\textbf{Does the floor of the apparent contact resistivity change when the contact is short?}

I model a Si:P layer of thickness $t=50$ nm as a uniform, isotropic conductor of resistivity $\rho_b=3 \times 10^{-4}\ \Omega\,\mathrm{cm}$, with sheet resistance $R_{sh}=\rho_b/t$. A perfect, long top contact of width $W$ adds an edge resistance $R_c=R_{sh}(2\ln 2/\pi)\,t/W$. Transfer-length analysis then reports the contact resistivity
\begin{equation}
\rho_0=\left(\frac{2\ln 2}{\pi}\right)^2\rho_b t\approx 0.195\,\rho_b t ,
\end{equation}
although the true value is zero. My contacts have lengths $L=20$, 50 and 100 nm. The true transfer length is zero, so what must they be long compared with? Where does ``long'' enter, and how large is the first correction?

\bigskip
\textbf{Answer}

They must be long compared with $t/\pi$. The small parameter is
\begin{equation}
q=e^{-\pi L/t},
\end{equation}
and the first correction multiplies $\rho_0$ by $1+q/\ln 2$.

\textbf{Premises.} Let $x$ run along the layer and let $y$ be the depth, $0<y<t$. The layer obeys the local Ohm's law and extends indefinitely in both directions of $x$. The contact covers $0<x<L$ at $y=0$ across the full width and holds the potential at $V=0$. All other faces are insulating. A current $I$ arrives from $x\to-\infty$ and leaves through the contact. Then $V$ obeys Laplace's equation in two dimensions, and far upstream
\begin{equation}\label{eq:far}
V\to\frac{R_{sh}I}{W}\,(\delta-x).
\end{equation}
This defines the extra length $\delta$ and the edge resistance $R_c=R_{sh}\delta/W$.

\textbf{Where the length enters.} The map $\zeta=e^{\pi(x+iy)/t}$ takes the layer to the upper half plane and the contact to the segment $1<\zeta<1/q$. Next put
\begin{equation}\label{eq:map}
u=\sqrt{\frac{1-\zeta}{1-q\zeta}} .
\end{equation}
The ratio under the root is negative on the contact and positive on the rest of the real axis. With the principal root, the layer therefore becomes a quadrant, with the contact on the imaginary axis and the insulating faces on the real axis. The current enters at $u=1$. The assumption of a long contact consists in setting $q=0$ in \eqref{eq:map}, which sends the far edge of the contact to $\zeta=\infty$. We keep $q$.

The potential is
\begin{equation}
V=\frac{\rho_b I}{\pi W}\ln\left|\frac{1+u}{1-u}\right| .
\end{equation}
It is harmonic, being the real part of an analytic function. It vanishes for imaginary $u$, and it is even in $\operatorname{Im}u$, so no current crosses the insulating faces. Far downstream $u\to q^{-1/2}$ and $V$ tends to a constant, so no current escapes there.

Far upstream $\zeta\to0$ and $u\approx1-(1-q)\zeta/2$, which gives
\begin{equation}
V\to\frac{\rho_b I}{\pi W}\left[\ln\frac{4}{1-q}-\frac{\pi x}{t}\right].
\end{equation}
The slope agrees with \eqref{eq:far}, and the constant yields
\begin{equation}\label{eq:delta}
\delta=\delta_0-\frac{t}{\pi}\ln(1-q)=\delta_0\left[1+\frac{q}{2\ln2}+O(q^2)\right],
\qquad \delta_0=\frac{2\ln2}{\pi}\,t .
\end{equation}
Setting $q=0$ recovers your edge resistance, and every finite length raises it.

\textbf{What the analysis reports.} The transmission-line model treats the layer as a sheet with no vertical voltage drop. It assigns a transfer length $\ell$ and a contact resistivity through
\begin{equation}\label{eq:tlm}
\delta=\ell\coth(L/\ell),\qquad \rho_c=R_{sh}\ell^2 .
\end{equation}
If you use its long-contact form, $\ell=\delta$, you obtain
\begin{equation}\label{eq:long}
\rho_{\mathrm{long}}=\rho_0\left[1-\frac{\ln(1-q)}{2\ln2}\right]^2
=\rho_0\left[1+\frac{q}{\ln2}+O(q^2)\right].
\end{equation}

If you keep the hyperbolic cotangent, \eqref{eq:tlm} has a single root, because its right side rises monotonically from zero to infinity with $\ell$. For small $q$ we have $\ell\approx\delta_0$ and $\coth(L/\ell)\approx1+2e^{-2L/\delta_0}$, where $e^{-2L/\delta_0}=q^{1/\ln2}$. Dividing \eqref{eq:delta} by this factor and squaring gives
\begin{equation}\label{eq:coth}
\rho_{\mathrm{coth}}=\rho_0\left[1+\frac{q}{\ln2}-4q^{1/\ln2}+O(q^2)\right].
\end{equation}
Since $1/\ln2\approx1.44$ exceeds one, the model's own length correction vanishes faster than $q$ and leaves the leading term unchanged.

The two exponents come from two decay lengths. Under the contact, the slowest decaying solution with $V=0$ on top and an insulating bottom is $\sin(\pi y/2t)\,e^{-\pi x/2t}$. Its decay length is $2t/\pi$, and $q$ is the square of its attenuation over $L$. The sheet model uses $\delta_0$ instead, which is shorter by the factor $\ln2$.

\textbf{Size for your layer.} Your model has $R_{sh}=60\ \Omega$, $\delta_0=22.1$ nm and $\rho_0=2.92 \times 10^{-10}\ \Omega\,\mathrm{cm}^2$. In the table, $\delta$ and $\rho_{\mathrm{long}}$ come from the closed forms, and $\rho_{\mathrm{coth}}$ from the numerical root of \eqref{eq:tlm}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$L$ (nm) & $q$ & $\delta$ (nm) & $1+q/\ln2$ & $\rho_{\mathrm{long}}/\rho_0$ & $\rho_{\mathrm{coth}}/\rho_0$ \\
\hline
20 & $0.2846$ & 27.4 & 1.4106 & 1.5416 & 0.8674 \\
50 & $0.0432$ & 22.8 & 1.0623 & 1.0647 & 1.0181 \\
100 & $0.0019$ & 22.1 & 1.0027 & 1.0027 & 1.0022 \\
\hline
\end{tabular}
\end{center}

At $L=50$ nm the first correction is 6.2\%, against 6.5\% from the closed form \eqref{eq:long}. The excess of $\rho_{\mathrm{long}}$ over $\rho_0$ falls below 1\% for $L>79.2$ nm.

At $L=20$ nm the two readings lie on opposite sides of the floor: $\rho_{\mathrm{long}}=4.50 \times 10^{-10}\ \Omega\,\mathrm{cm}^2$ and $\rho_{\mathrm{coth}}=2.53 \times 10^{-10}\ \Omega\,\mathrm{cm}^2$. The second reading crosses $\rho_0$ at $L=36.1$ nm. Moreover, $\coth(L/\ell)>\ell/L$ in \eqref{eq:tlm} implies $\rho_{\mathrm{coth}}<R_{sh}\delta L$, and this tends to zero as $L\to0$ because $\delta$ grows logarithmically. For a perfect contact, $\rho_0$ is thus the common limit of both readings as $L\to\infty$. It is a lower bound on $\rho_{\mathrm{long}}$ at every length, but not on $\rho_{\mathrm{coth}}$.

How far does each reading stray from the floor as the contact gets shorter? The plot shows $\rho_{\mathrm{long}}/\rho_0$, $\rho_{\mathrm{coth}}/\rho_0$ and the first-order form $1+q/\ln2$ against $L$ for a perfect contact on your layer, with $t=50$ nm. The three curves merge for long contacts, but as $L$ decreases $\rho_{\mathrm{long}}$ climbs ever further above the first-order form, while $\rho_{\mathrm{coth}}$ rises only slightly above the floor and then drops below it for $L<36.1$ nm.

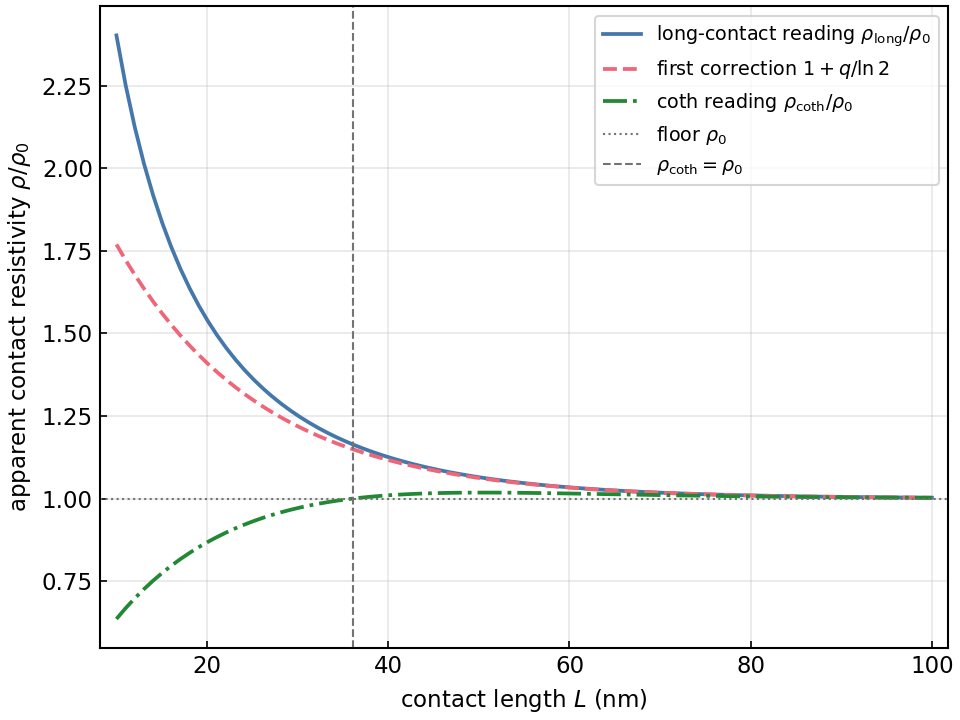

